APPENDIX: EFFECTIVE REACTOR BOUNDARY CONDITION FOR A PATTERNED WAFER

Conventions and premises

The plane z = 0 lies just above the wafer, and z points into the gas. The net flux J is counted per unit projected wafer area and is positive toward the wafer. The symbol n is the near-wall density at z = 0, averaged over the pattern, and v is the mean thermal speed. "Absorbed" means removed from the population of the gas species.

The gas is free of collisions over the height and period of the pattern, and the incoming flux is uniform across the pattern. Each material absorbs with a probability that does not depend on direction or speed. Particles that are not absorbed leave the surface at once, with a cosine distribution about the local normal.

PROBLEM 1. One-way fluxes at the wafer

Let μ be the cosine of the angle between a particle's velocity and the direction toward the wafer. The pattern-averaged distribution of directions at z = 0 is taken as (1 + bμ)/2 on −1 ≤ μ ≤ 1, with b independent of speed. Express the incoming and outgoing fluxes through n, v and J.

Solution. The distribution integrates to 1, so n is the full density. The net flux is

J = n v ∫₋₁¹ μ(1 + bμ)/2 dμ = n v b/3.

The incoming flux takes the half range μ > 0:

Γ_in = n v ∫₀¹ μ(1 + bμ)/2 dμ = n v (1/4 + b/6) = n v/4 + J/2.

Since J = Γ_in − Γ_out, the outgoing flux is

Γ_out = n v/4 − J/2.

A net loss thus raises the incoming flux above n v/4 at given n. The distribution is non-negative in every direction if |b| ≤ 1.

PROBLEM 2. Absorption probability of a feature mouth

A pit has the shape of a sphere cut by the wafer plane. Its circular mouth has radius a, its depth is h, and its wall absorbs with probability s. The mask has zero thickness. Find the probability P that a particle entering the mouth is absorbed in the pit.

Solution. The sphere has radius R = (a² + h²)/(2h). Consider two wall points joined by a chord of length ℓ. The chord makes the same angle θ with both normals, and ℓ = 2R cos θ. Cosine emission from one point sends to an area element dA at the other the fraction

cos²θ dA/(πℓ²) = dA/(4πR²).

This fraction is the same for all pairs of points. The wall area is 2πRh, so a re-emitted particle hits the wall again with probability h/(2R) = h²/(a² + h²). Otherwise it leaves through the mouth, with probability

p = 1 − h²/(a² + h²) = a²/(a² + h²).

Every entering particle hits the wall once. Each further hit requires that the particle was not absorbed and did not escape, which has probability (1 − s)(1 − p). Summing over hits gives, for s > 0,

P = s Σ_{k≥0} [(1 − s)(1 − p)]ᵏ = s/[s + (1 − s)p].

Because p is the same at every wall point, P does not depend on the direction of entry. For h → 0, p → 1 and P → s, the value of a flat surface. For h → ∞ at fixed a, p → 0 and P → 1.

PROBLEM 3. Effective sticking of the pattern

The plane z = 0 is divided into flat regions and feature mouths with area fractions f_i, where Σ f_i = 1, and absorption probabilities α_i. Find the ratio of net loss to incoming flux.

Solution. The incoming flux is uniform, so region i receives f_i Γ_in per unit wafer area and absorbs α_i f_i Γ_in. A particle that leaves a flat region or a mouth moves upward and can return after a gas collision. It is then counted again in Γ_in. Hence

J = s_eff Γ_in, with s_eff = Σ f_i α_i.

For a flat region, α_i is the absorption probability of the material. For the pit of Problem 2, α_i = P. Both are independent of direction, so the anisotropy b of the incoming particles leaves s_eff unchanged. For a feature whose absorption depends on direction, α_i is the average over the incoming particles, weighted with μ(1 + bμ).

PROBLEM 4. The boundary condition

Eliminate Γ_in and write the condition that a diffusion model with coefficient D needs at z = 0. Find the range of s_eff in which the distribution of Problem 1 stays non-negative.

Solution. Problems 1 and 3 give

J = s_eff (n v/4 + J/2).

Collecting J on the left gives

J = (n v/4) s_eff/(1 − s_eff/2).

With Fick's law, the flux toward the wafer is D dn/dz, so the condition is

D dn/dz = k n at z = 0, with k = (v/4) s_eff/(1 − s_eff/2).

The inverse of k splits into two terms:

1/k = 4/(v s_eff) − 2/v.

The product s_eff n v/4 lacks the second term. At given n it is smaller than J by the fraction s_eff/2 of J.

From b = 3J/(n v) follows b = 3s_eff/(4 − 2s_eff). The requirement b ≤ 1 becomes 3s_eff ≤ 4 − 2s_eff, hence s_eff ≤ 4/5.

PROBLEM 5. F atoms over a silicon wafer with 20 percent open area

The mask covers the rest of the wafer. The open area consists of the mouths of equal pits as in Problem 2, with a = 100 nm and h = 200 nm, on a square lattice. The gas temperature is 300 K and the mass of an F atom is 18.998 amu. At height L = 10 cm the F density is held at n₀ = 10¹⁹ m⁻³. Between wafer and this height the F atoms diffuse in steady state, without sources or losses.

The model uses assumed absorption probabilities of 0.2 on silicon and 0.01 on the mask, and an assumed diffusion coefficient D = 0.5 m²/s. Find the near-wall density and the net loss flux, and compare them with the same wafer before etching, when the open silicon is flat.

Solution. The geometry is checked first. The sphere diameter is 2R = 250 nm. One mouth of area πa² per lattice cell gives a period of a√(π/φ) = 396 nm, where φ is the open area fraction. The period exceeds the diameter, so the pits do not overlap.

For a Maxwell distribution of speeds, with m the mass of an F atom,

v = √(8k_BT/(πm)) = 578 m/s.

The escape probability per re-emission is p = 0.200, and Problem 2 gives P = 0.556. The effective sticking is

s_eff = (1 − φ) s_mask + φP = 0.119.

This lies below 4/5, and the anisotropy is b = 0.0950.

With constant D and no sources or losses, n is linear in z. If n_w is its value at z = 0, continuity of the flux requires

D(n₀ − n_w)/L = k n_w.

Therefore

n_w = n₀/(1 + kL/D),
J = k n_w = n₀/(1/k + L/D).

Before etching, P is replaced by the absorption probability of flat silicon. The two states of the model wafer are:

Quantity | Flat open silicon | Etched pits
Absorption probability of open area | 0.2 | 0.556
s_eff | 0.0480 | 0.119
k (m/s) | 7.11 | 18.3
n_w/n₀ | 0.413 | 0.215
J (m⁻² s⁻¹) | 2.94 × 10¹⁹ | 3.93 × 10¹⁹

The open area is the same in both columns. Re-emission inside the pits gives each F atom further chances of absorption, which raises s_eff by a factor of 2.48. The loss flux rises by the smaller factor of 1.34, because the diffusion term L/D in the denominator of J is unchanged and the near-wall density falls. The pits take the share φP/s_eff = 93.3 percent of the loss on the etched wafer.

The plot below shows s_eff, J and n_w, each divided by its value for flat open silicon, against the pit depth h, with the mouth radius a = 100 nm, the open area of 20 percent and all other data of the problem held fixed. All three ratios start from 1 at h = 0. As the pits deepen, the loss flux rises much less than the effective sticking, while the near-wall density falls.

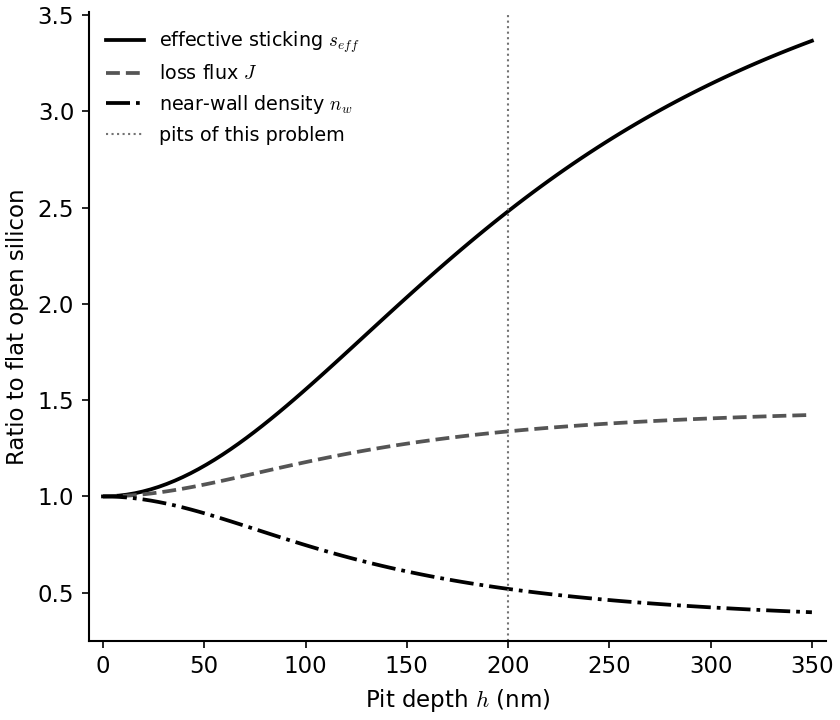

If the factor 1 − s_eff/2 were left out of k, the loss flux at given near-wall density would be too small by 5.96 percent. With n₀ held at height L instead, it would be too small by 1.34 percent. The second error is smaller because the missing term 2/v is then compared with a total that also contains L/D.

Under the stated premises, the patterned wafer enters the reactor model through the single coefficient k:

D dn/dz = (n v/4) s_eff/(1 − s_eff/2) at z = 0.